# Choosing a partial-wave cut-off for electrons that meet

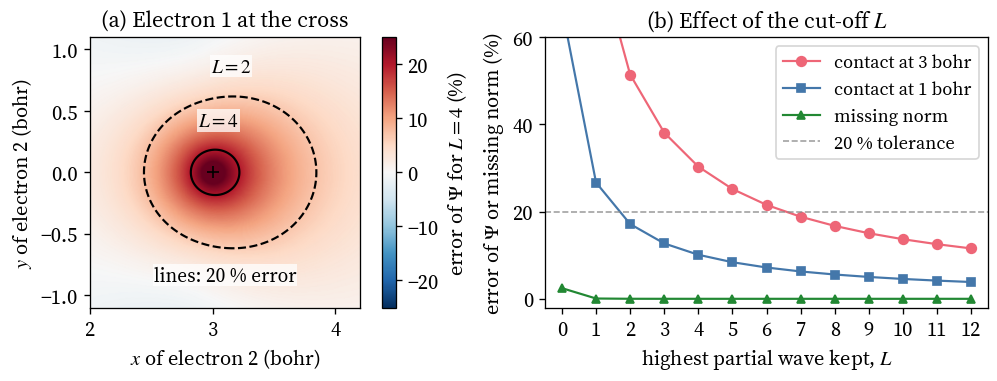

**The need.** You want to store a two-electron wave function $\Psi$ as a sum of partial waves and later use it for a contact interaction, which acts only where the electrons coincide. At any meeting point up to 3 bohr from the centre, $\Psi$ may be wrong by at most 20 %. What is the smallest cut-off $L$?

**The system.** The test case is Hooke's atom, a model in which a harmonic well replaces the nucleus. For the force constant used here, 1/4 in atomic units, the ground state is known exactly: a smooth Gaussian factor times $1+r_{12}/2$, where $r_{12}$ is the distance between the electrons in bohr. Each partial wave $l$ describes one degree of detail in the angle between the electrons, seen from the centre. The cut-off keeps $l=0$ to $L$, with the radial dependence complete and nothing readjusted afterwards.

**Choose the curve.** The green triangles in panel (b) show how much of the total norm is lost. By $L=1$ they already lie on the floor of the plot, while the salmon curve, for contact at 3 bohr, is still above the top of the frame. The norm averages a squared error over all space, so a large error confined to close encounters hardly counts. For a contact interaction, those encounters are all that counts, so the salmon curve must set the cut-off.

**Read the setting.** Follow the salmon circles down to the dashed tolerance line. The first circle below it is at **$L=7$**, which means eight waves. Its margin is only about one percentage point.

**Turn the margin into a distance.** At contact, the exact $r_{12}$ is zero, but the truncated sum leaves a remainder. For two electrons meeting at radius $r$ (in bohr), the relative error of $\Psi$ is

$$
\varepsilon=\frac r2\left(\frac1{2L+1}+\frac1{2L+3}\right)\approx\frac{r}{2(L+1)} .
$$

A fixed angular resolution covers a longer distance farther from the centre, so the error grows in proportion to $r$. The outer edge of the required region is therefore the worst case. With $L=7$, the tolerance is reached at $r\approx 0.20\times16=3.2$ bohr, only 0.2 bohr beyond the specification. If your outer radius is uncertain by more than that, take $L=8$, which holds to about 3.6 bohr. If your region ends at 1 bohr, the blue squares give the setting in the same way, and it is much cheaper.

**Check whether you need contact at all.** In panel (a), electron 1 is fixed at the cross, 3 bohr from the centre, and the lines mark where the error equals 20 %. Suppose your interaction ignores pairs closer than some minimum separation. If a circle of that radius around the cross encloses the solid ring, $L=4$ meets the tolerance in the mapped region around this position. Compare the dashed ring to see how much more separation $L=2$ would demand.

**Check which quantity carries the tolerance.** The red centre of the map means that the truncated $\Psi$ is too large: the electrons meet too often. A contact interaction treated to first order depends on $\Psi^2$. At 3 bohr, $L=7$ gives an error of 18.8 % in $\Psi$, and $1.188^2\approx1.41$, so the pair density there is 41 % too high.

If the 20 % limit applies to the pair density, $\Psi$ may be off by only $\sqrt{1.20}-1\approx9.5\,\%$. The formula gives 10.0 % for $L=14$ and 9.4 % for $L=15$, so the cut-off has to rise to 15, beyond the right edge of panel (b).

**Decision**

| Requirement at contact, up to 3 bohr | Cut-off | Margin in the error of $\Psi$ |
|---|---:|---:|
| $\Psi$ within 20 % | $L=7$ | 1.2 percentage points |
| $\Psi^2$ within 20 % | $L=15$ | 0.2 percentage points |